\section*{How silica-limited blowdown responds to a change}

A caustic scrubber treats chamber-clean exhaust that contains SiF$_4$. Hydrolysis turns each mole of SiF$_4$ into one mole of dissolved silica:
\begin{equation}
\mathrm{SiF_4 + 4\,OH^- \longrightarrow Si(OH)_4 + 4\,F^-}.
\end{equation}
The liquor recirculates at pH 10. Blowdown, the liquor deliberately discharged, is the route by which silica leaves. How does the smallest scale-free blowdown respond when one condition changes?

\subsection*{The result you will use}

Take a well-mixed liquor of constant volume and temperature. Silica enters at molar rate $R$, the make-up is silica-free, and water vapour carries no silica away. Any entrained droplets that leave are counted in the blowdown $B$, a volume per time. In steady operation without deposition, the total dissolved silica concentration $C$ obeys
\begin{equation}
R = BC .
\end{equation}

Two dissolved forms are included, Si(OH)$_4$ and its first anion. Fluoride complexes and higher silicates are neglected. With $h$ the hydrogen-ion concentration and $K_1$ the first acid constant in concentration form,
\begin{equation}
K_1=\frac{h\,[\mathrm{SiO(OH)_3^-}]}{[\mathrm{Si(OH)_4}]},
\qquad
C=[\mathrm{Si(OH)_4}]\left(1+\frac{K_1}{h}\right).
\end{equation}

Let $S_0$ be the concentration of neutral Si(OH)$_4$ in equilibrium with solid silica. Scale-free means $[\mathrm{Si(OH)_4}]\le S_0$, so $C$ may reach $S=S_0(1+K_1/h)$. Since $C=R/B$,
\begin{equation}
B\ge B_{\min}=\frac{R}{S_0\,(1+K_1/h)} .
\label{eq:bmin}
\end{equation}

Here $\mathrm{pH}=-\log_{10}(h/c^\circ)$ and $\mathrm{p}K_1=-\log_{10}(K_1/c^\circ)$, with $c^\circ=1$ mol/L. Hence $K_1/h=10^{\,\mathrm{pH}-\mathrm{p}K_1}$. The model system has these assumed parameters: $R=$ 0.00015 mol/s, $S_0=$ 2 mol/m$^3$ and $\mathrm{p}K_1=$ 9.7. They give $K_1/h=$ 2.00 and a starting value $B_0=$ 25.0 cm$^3$/s.

One more quantity will help you predict, the ionised fraction of the dissolved silica:
\begin{equation}
f=\frac{K_1/h}{1+K_1/h}.
\end{equation}
At the starting pH it is $f_0=$ 0.666.

\subsection*{Change 1: more silica arrives}

The silica load rises by a factor of 1.5. Caustic dosing holds the pH. \textbf{Stop and predict:} does $B_{\min}$ rise by the same factor, or does ionisation soften the rise?

\textbf{Reasoning.} Each litre of blowdown can carry the same amount of silica as before, because $S$ depends on $S_0$, $K_1$ and $h$, none of which has changed. More silica therefore needs proportionally more litres.

\textbf{Calculation.} The minimum becomes 37.6 cm$^3$/s, which is 1.5 times $B_0$.

\subsection*{Change 2: the pH rises}

Return to the original load and raise the pH to 10.5. \textbf{Stop and predict:} which way does $B_{\min}$ move, and between what limits must the factor lie?

\textbf{Reasoning.} The solid fixes the neutral silica at saturation, while a smaller $h$ allows more anion beside it. Each litre carries more, so $B_{\min}$ falls. Differentiating the logarithm of (\ref{eq:bmin}) gives
\begin{equation}
\frac{d\ln B_{\min}}{d\,\mathrm{pH}}=-f\ln 10 .
\label{eq:slope}
\end{equation}
As pH rises, $f$ grows from $f_0$ but stays below 1. For a rise $\Delta$ in pH, integration therefore gives
\begin{equation}
10^{f_0\Delta}<\frac{B_0}{B_{\min}}<10^{\Delta}.
\end{equation}
Before evaluating the new blowdown, you know that it falls by a factor between 2.15 and 3.16.

\textbf{Calculation.} Equation (\ref{eq:bmin}) gives 10.3 cm$^3$/s, a fall by a factor of 2.44.

\subsection*{Change 3: the pH falls}

Now lower the pH from 10 to 9.5, a step of the same size. \textbf{Stop and predict:} will the factor of increase match the factor of decrease you just found?

\textbf{Reasoning.} The sign reverses, but the factor is smaller. On this side $f$ lies below $f_0$, so the slope (\ref{eq:slope}) is weaker. The increase must stay below a factor of 2.15. There is also a ceiling for any fall in pH: as $K_1/h$ tends to zero, $B_{\min}$ tends to $R/S_0$, which is 3.00 times $B_0$.

\textbf{Calculation.} The minimum rises to 46.0 cm$^3$/s, a factor of 1.84. Compare differences instead of factors and the order reverses: the rise is 20.9 cm$^3$/s, while the earlier fall was 14.8 cm$^3$/s.

What if the pH drops while the blowdown stays at $B_0$ and the liquor was just saturated? The total silica is at first unchanged, but more of it is neutral. Before any solid forms, neutral silica stands at 1.84 times $S_0$. The same factor thus measures both the extra blowdown required and the supersaturation if it is not supplied.

Changes 2 and 3 move in opposite directions along one curve, $B_{\min}$ from (\ref{eq:bmin}), plotted here against pH on a logarithmic blowdown scale with $R=$ 0.00015 mol/s, $S_0=$ 2 mol/m$^3$ and $\mathrm{p}K_1=$ 9.7 held fixed. The straight line keeps the slope that (\ref{eq:slope}) gives at the starting pH, and the curve lies below it on both sides. Towards high pH the curve steepens, while towards low pH it flattens beneath the ceiling $R/S_0$, so equal steps in pH give unequal factors.

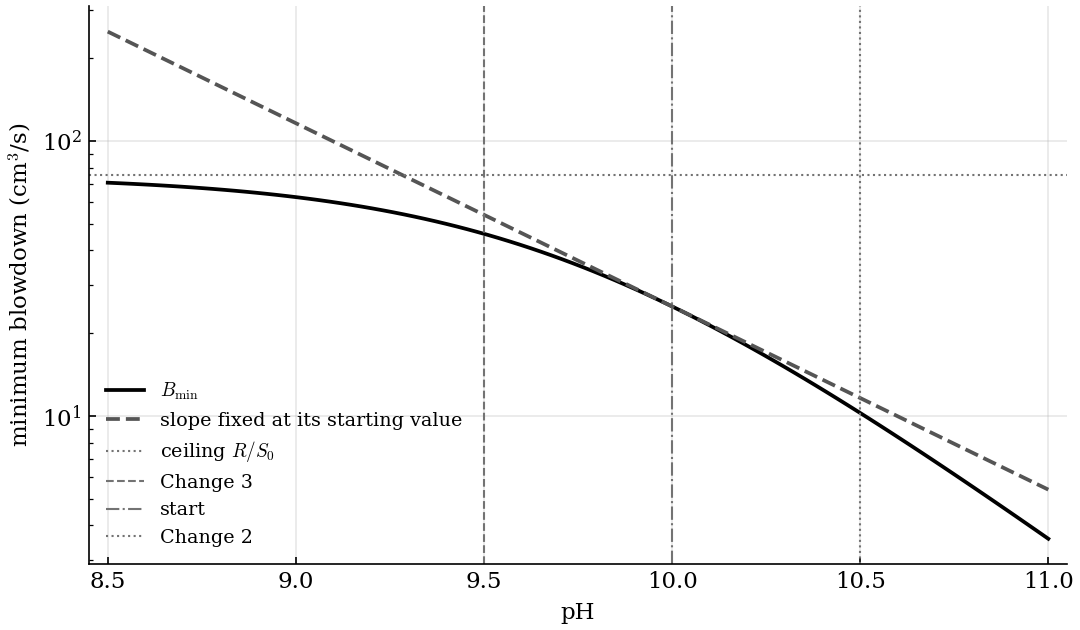

\subsection*{Change 4: a larger $S_0$ or a larger $K_1$}

Restore pH 10. First raise $S_0$ alone by 20\%. Then restore it and raise $K_1$ alone by the same percentage. \textbf{Stop and predict:} which change saves more blowdown?

\textbf{Reasoning.} Raising $S_0$ enlarges the neutral part and, through the acid equilibrium, the anionic part too. Raising $K_1$ enlarges the anionic part alone, which is the fraction $f_0$ of the total. If the chosen parameter is multiplied by $g$, the new minima are
\begin{equation}
B_{S_0}=\frac{B_0}{g},
\qquad
B_{K_1}=\frac{B_0}{1+(g-1)f_0}.
\end{equation}
Since $f_0<1$, the change in $S_0$ saves more.

\textbf{Calculation.} The larger $S_0$ lowers $B_{\min}$ by 16.7\%. The larger $K_1$ lowers it by 11.8\%.

\subsection*{Change 5: more evaporation}

Let water evaporate at an assumed rate $E=$ 30 cm$^3$/s, expressed as liquid volume, and then double that rate. The other conditions are the original ones. \textbf{Stop and predict:} evaporation concentrates a liquor, so must the blowdown increase?

\textbf{Reasoning.} No. Make-up replaces the evaporated water and brings no silica. Neither side of $R=BC$ contains $E$, so the steady concentration is unchanged.

\textbf{Calculation.} $B_{\min}$ remains 25.0 cm$^3$/s. With additive liquid volumes and all liquid feeds counted as make-up, the make-up rate is $B+E$. At minimum blowdown it rises from 55.0 to 85.0 cm$^3$/s.

\subsection*{Change 6: silica in the make-up}

Keep the original evaporation rate, but let the make-up contain silica at an assumed concentration $c_m=$ 0.2 mol/m$^3$. \textbf{Stop and predict:} does evaporation matter now?

\textbf{Reasoning.} Yes. Every volume of water evaporated is replaced by water that leaves its silica behind. The make-up that replaces blowdown also uses part of the liquor's capacity. Both effects raise the minimum. At saturation the balance is
\begin{equation}
R+(B+E)c_m=BS,
\end{equation}
and for $c_m<S$ it gives
\begin{equation}
B_{\min}=\frac{R+Ec_m}{S-c_m}.
\end{equation}

\textbf{Calculation.} The minimum rises from 25.0 to 26.9 cm$^3$/s. Doubling $E$ as well takes it to 28.0 cm$^3$/s. Setting $c_m=0$ recovers (\ref{eq:bmin}), and the dependence on evaporation disappears.